# Finite-size shift of the breakdown threshold in a thick dielectric film

## Problem

A dielectric film of thickness $t_{\rm ox}$ and area $A$ separates two flat, parallel electrodes. Stress raises its density of defects $\rho$. In an unbounded medium, a connected defect path of infinite extent forms at the critical density $\rho_c$. The film breaks down when a connected defect path joins its electrodes.

(a) Find the probability that one column of the film, one correlation length wide, is spanned.

(b) Find the survival probability of the whole film and define its breakdown density $\rho_{\rm BD}$.

(c) Derive the shift of $\rho_{\rm BD}$ below $\rho_c$.

(d) Determine the correlation length at breakdown self-consistently, and state when the solution exists.

(e) Derive how the shift responds to area and thickness, and how steeply the failure count rises with defect density.

(f) Evaluate the result for a model of a low-k SiCOH spacing between copper lines.

## Premises and conventions

1. **Correlation length.** From a starting density $\rho_i$ up to $\rho_c$, the correlation length follows
$$\xi(\rho)=\xi_0\left(1-\frac{\rho}{\rho_c}\right)^{-\nu},\qquad \rho_i\le\rho<\rho_c ,$$
with $\xi_0>0$ and $\nu>0$. The density grows continuously during stress.

2. **Columns.** The area is divided into columns of cross-section $\xi^2$. They are spanned independently of one another and with equal probability. Their number $M=A/\xi^2$ is treated as a real number.

3. **Slabs.** A column is spanned when each slab in a stack that makes up its thickness is spanned. Different slabs are spanned independently. The spanning probability $p(t)$ is continuous in the thickness $t$ and lies between 0 and 1 for $t>0$.

4. **Scale.** The correlation length is normalised as the thickness at which the spanning probability of a column equals $e^{-1}$. The same length sets the column width.

5. **Threshold.** The breakdown density $\rho_{\rm BD}$ is the density at which the expected number of spanned columns first reaches one.

The symbol $\ln$ denotes the natural logarithm. The shift is written as the positive number
$$\delta=1-\frac{\rho_{\rm BD}}{\rho_c}.$$

## Solution

### (a) Spanning probability of one column

Split a column of thickness $t_1+t_2$ into two slabs. By premise 3, both must be spanned, and the two events are independent:
$$p(t_1+t_2)=p(t_1)\,p(t_2).$$
Taking logarithms gives
$$\ln p(t_1+t_2)=\ln p(t_1)+\ln p(t_2).$$
This is Cauchy's additive functional equation. Its continuous solutions are linear, so $\ln p(t)=-Ct$ with a constant $C$. Since $p<1$ for $t>0$, the constant is positive. Premise 4 requires $p(\xi)=e^{-1}$, hence $C=1/\xi$. For the film thickness,
$$p=\exp\left(-\frac{t_{\rm ox}}{\xi}\right).$$

### (b) Survival of the whole film

The film survives when none of its $M$ columns is spanned. Independence gives the survival probability
$$S=(1-p)^M .$$
The expected number of spanned columns is
$$w=Mp=\frac{A}{\xi^2}\exp\left(-\frac{t_{\rm ox}}{\xi}\right).$$

To connect $S$ with $w$, write
$$-\ln(1-p)=\int_0^p\frac{dq}{1-q}.$$
On the interval of integration the integrand lies between $1$ and $1/(1-p)$. Therefore
$$p\le-\ln(1-p)\le\frac{p}{1-p}.$$
Multiplication by $M$ and exponentiation give
$$\exp\left(-\frac{w}{1-p}\right)\le S\le e^{-w}.$$
When $M\to\infty$ at fixed $w$, the probability $p=w/M$ tends to zero. Both bounds then tend to $e^{-w}$, and the survival probability takes the Poisson form
$$S\to e^{-w}.$$

The threshold convention is $w=1$. In this limit it corresponds to a failed fraction $1-e^{-1}$.

### (c) Shift of the breakdown density

Let $\xi_{\rm BD}=\xi(\rho_{\rm BD})$. The condition $w=1$ reads
$$\frac{A}{\xi_{\rm BD}^2}\exp\left(-\frac{t_{\rm ox}}{\xi_{\rm BD}}\right)=1.$$
Its logarithm is
$$\frac{t_{\rm ox}}{\xi_{\rm BD}}=\ln\frac{A}{\xi_{\rm BD}^2}.$$
Premise 1 gives $1/\xi_{\rm BD}=\delta^\nu/\xi_0$. Substitution on the left yields
$$\frac{t_{\rm ox}}{\xi_0}\,\delta^\nu=\ln\frac{A}{\xi_{\rm BD}^2}.$$
Multiply by $\xi_0/t_{\rm ox}$ and take the positive root of order $\nu$:
$$\boxed{1-\frac{\rho_{\rm BD}}{\rho_c}
=\left[\frac{\xi_0}{t_{\rm ox}}\ln\frac{A}{\xi_{\rm BD}^2}\right]^{1/\nu}}$$

The correlation length in the logarithm belongs to the unknown density $\rho_{\rm BD}$. The boxed equation is therefore implicit, and part (d) completes its solution.

### (d) Self-consistent correlation length

Introduce the thickness in units of the correlation length, and the area in units of the squared thickness:
$$u=\frac{t_{\rm ox}}{\xi},\qquad K=\frac{A}{t_{\rm ox}^2}.$$
Since $A/\xi^2=Ku^2$, the expected count becomes
$$w(u)=Ku^2e^{-u}.$$
The breakdown condition is
$$u_{\rm BD}-2\ln u_{\rm BD}=\ln K.$$
This equation contains neither $\xi_0$ nor $\nu$. The correlation length at breakdown, $\xi_{\rm BD}=t_{\rm ox}/u_{\rm BD}$, is thus fixed by $A$ and $t_{\rm ox}$ alone.

**Choice of root.** Differentiate the count:
$$\frac{dw}{du}=Ku(2-u)e^{-u}.$$
For $u>2$ the derivative is negative. Rising defect density increases $\xi$ and lowers $u$, so it raises the count as long as $u>2$. A film that starts at $u_i=t_{\rm ox}/\xi(\rho_i)$ with $u_i>u_{\rm BD}>2$ therefore has $w<1$ at the start. It first reaches $w=1$ at the root above 2.

**Existence.** The function $u-2\ln u$ has the derivative $1-2/u$, which is positive for $u>2$. It rises from $2-2\ln2$ at $u=2$ without bound. One root above 2 exists when $\ln K>2-2\ln2$, which is equivalent to
$$K>\frac{e^2}{4}\qquad\text{or}\qquad t_{\rm ox}<\frac{2}{e}\sqrt A .$$
The starting condition $u_i>u_{\rm BD}$ also ensures $\rho_{\rm BD}>\rho_i$, because $u$ decreases with density.

**Closed form.** Take the square root of $Ku_{\rm BD}^2e^{-u_{\rm BD}}=1$ and multiply by $-1/(2\sqrt K)$:
$$\left(-\frac{u_{\rm BD}}2\right)e^{-u_{\rm BD}/2}
=-\frac{1}{2\sqrt K}.$$
The Lambert function $W$ is defined by $We^W=z$. Its real branch with $W\le-1$ is called $W_{-1}$. Since $u_{\rm BD}>2$ makes $-u_{\rm BD}/2<-1$, this is the required branch:
$$u_{\rm BD}=-2W_{-1}\left(-\frac{t_{\rm ox}}{2\sqrt A}\right).$$
The shift is then explicit:
$$\delta=\left(\frac{\xi_0u_{\rm BD}}{t_{\rm ox}}\right)^{1/\nu}.$$

**Iteration.** For $\ln K>2$, the root can be found from
$$u_0=\ln K,\qquad u_{k+1}=\ln K+2\ln u_k .$$
The root satisfies $u_{\rm BD}=\ln K+2\ln u_{\rm BD}>\ln K$, so the start lies below it. The right-hand side increases with $u_k$. An iterate between $\ln K$ and $u_{\rm BD}$ thus produces another iterate in that interval. The derivative of the right-hand side there is $2/u\le2/\ln K<1$. By the mean value theorem,
$$|u_{k+1}-u_{\rm BD}|\le\frac{2}{\ln K}|u_k-u_{\rm BD}| ,$$
and the iteration converges to $u_{\rm BD}$.

### (e) Dependence on area, thickness and defect density

**Area and thickness.** Differentiating $u_{\rm BD}-2\ln u_{\rm BD}=\ln K$ gives
$$\left(1-\frac2{u_{\rm BD}}\right)du_{\rm BD}=d\ln K,
\qquad
d\ln u_{\rm BD}=\frac{d\ln K}{u_{\rm BD}-2}.$$
The definition of $K$ gives $d\ln K=d\ln A-2\,d\ln t_{\rm ox}$. At fixed $\xi_0$ and $\nu$, the explicit shift obeys
$$d\ln\delta=\frac1\nu\left(d\ln u_{\rm BD}-d\ln t_{\rm ox}\right).$$
Insert the first differential into the second:
$$\left(\frac{\partial\ln\delta}{\partial\ln A}\right)_{t_{\rm ox}}
=\frac{1}{\nu(u_{\rm BD}-2)},$$
$$\left(\frac{\partial\ln\delta}{\partial\ln t_{\rm ox}}\right)_A
=-\frac{u_{\rm BD}}{\nu(u_{\rm BD}-2)} .$$
Since $u_{\rm BD}>2$, a larger area increases the shift and lowers $\rho_{\rm BD}$. A larger thickness at constant area decreases the shift and raises $\rho_{\rm BD}$.

**Thick-film limit.** If $t_{\rm ox}$ and $\sqrt A$ grow in the same proportion, $K$ and $u_{\rm BD}$ stay constant. The shift then scales as
$$\delta\propto t_{\rm ox}^{-1/\nu},$$
and $\rho_{\rm BD}$ tends to $\rho_c$.

**Slope of the failure count.** Define $\beta=d\ln w/d\ln\rho$ at $\rho_{\rm BD}$. From $\ln w=\ln K+2\ln u-u$,
$$\frac{d\ln w}{du}=\frac2u-1 .$$
From $u=(t_{\rm ox}/\xi_0)(1-\rho/\rho_c)^\nu$,
$$\frac{du}{d\ln\rho}
=-\nu u\,\frac{\rho/\rho_c}{1-\rho/\rho_c}.$$
The chain rule gives, at breakdown,
$$\beta=\nu(u_{\rm BD}-2)\frac{1-\delta}{\delta}.$$
In the Poisson form, $\ln(-\ln S)=\ln w$. Hence $\beta$ is the local Weibull slope with defect density as the variable.

### (f) Model of a low-k SiCOH spacing between copper lines

**Data.** Two parallel copper lines face each other across a SiCOH spacing of 30 nm. Their height is 60 nm and their facing length is 1 cm. The copper sidewalls are the electrodes, so the spacing takes the role of $t_{\rm ox}$. The facing area is height times length:
$$A=h_{\rm line}L .$$
The model uses an assumed correlation-length amplitude $\xi_0$ of 0.5 nm, an assumed exponent $\nu$ of 0.88, and an assumed starting ratio $\rho_i/\rho_c$ of 0.5.

**Conditions.** The area is 600 μm², which gives $K$ = 6.67 × 10⁵ and $\ln K$ = 13.410. The latter exceeds 2, so the root exists and the iteration converges. At the starting density, $u_i$ = 32.6, and the expected number of spanned columns is 4.91 × 10⁻⁶, which is below one.

**Self-consistent solution.** The iteration gives

| Step $k$ | $u_k$ | $t_{\rm ox}/u_k$ (nm) |
|---|---:|---:|
| 0 | 13.410 | 2.237 |
| 1 | 18.602 | 1.613 |
| 2 | 19.257 | 1.558 |
| 3 | 19.326 | 1.552 |
| 4 | 19.333 | 1.552 |
| Root | 19.334 | 1.552 |

The root lies between 2 and $u_i$, as part (d) requires. The correlation length at breakdown is 1.55 nm, which is smaller than the line height. The sidewalls contain $M$ = 2.49 × 10⁸ columns.

**Shift.** The boxed equation gives
$$\delta=\left[\frac{\xi_0}{t_{\rm ox}}\ln\frac{A}{\xi_{\rm BD}^2}\right]^{1/\nu},$$
with the value $\delta$ = 0.276. The breakdown density is therefore

**$\rho_{\rm BD}/\rho_c$ = 0.724.**

The model spacing breaks down at a defect density 27.6 percent below the critical density of the unbounded medium. At this density, $S=(1-p)^M$ gives a failed fraction of 0.632, in agreement with $1-e^{-1}$.

**Role of self-consistency.** Replacing $\xi_{\rm BD}$ by $\xi_0$ in the logarithm would give a shift of 0.313. This value is too large because $\xi_{\rm BD}>\xi_0$, so the replacement overstates the number of columns.

**Sensitivities.** The logarithmic derivative of the shift is 0.0656 with respect to area and −1.27 with respect to spacing. In magnitude, the spacing has the stronger effect. The slope of the failure count with defect density is $\beta$ = 40.0. These values belong to the model with the assumed $\xi_0$ and $\nu$.

The breakdown density climbs toward $\rho_c$ as the spacing widens. The curves show $\rho_{\rm BD}/\rho_c$ against $t_{\rm ox}$ for facing lengths $L$ of 0.01, 1 and 100 cm, with the line height fixed at 60 nm, $\xi_0$ at 0.5 nm and $\nu$ at 0.88. At every spacing shown, longer lines break down at a lower defect density.

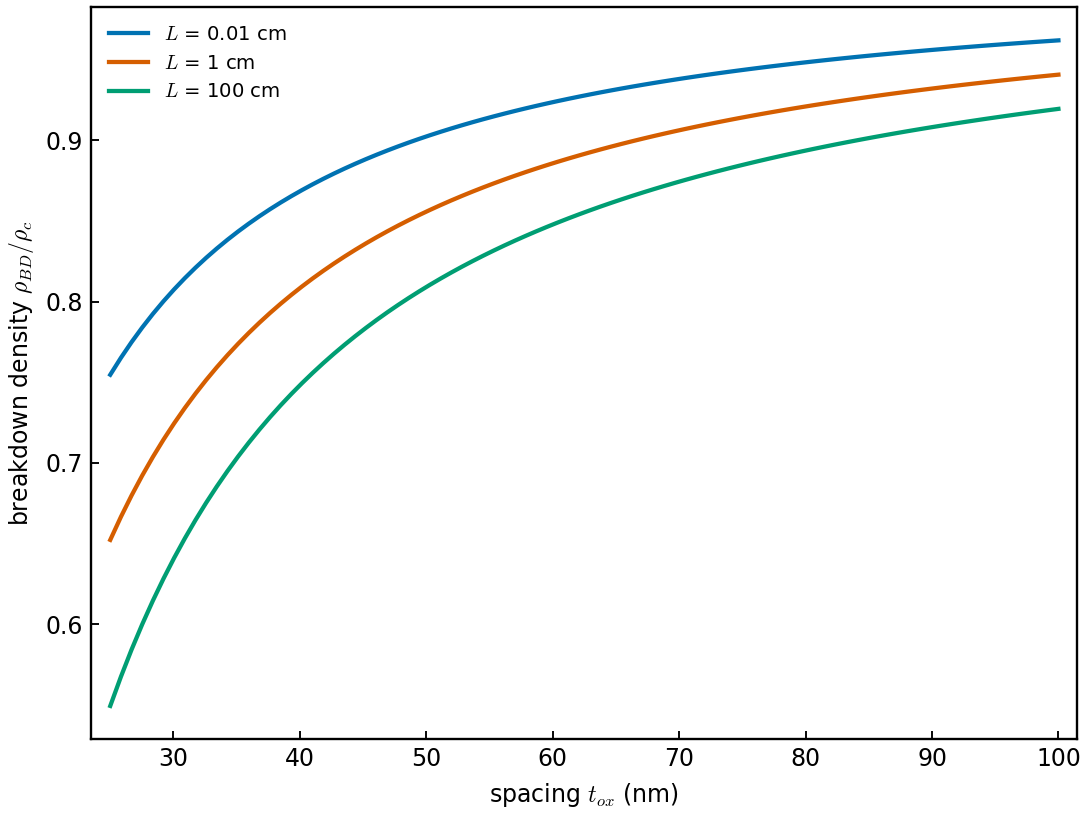

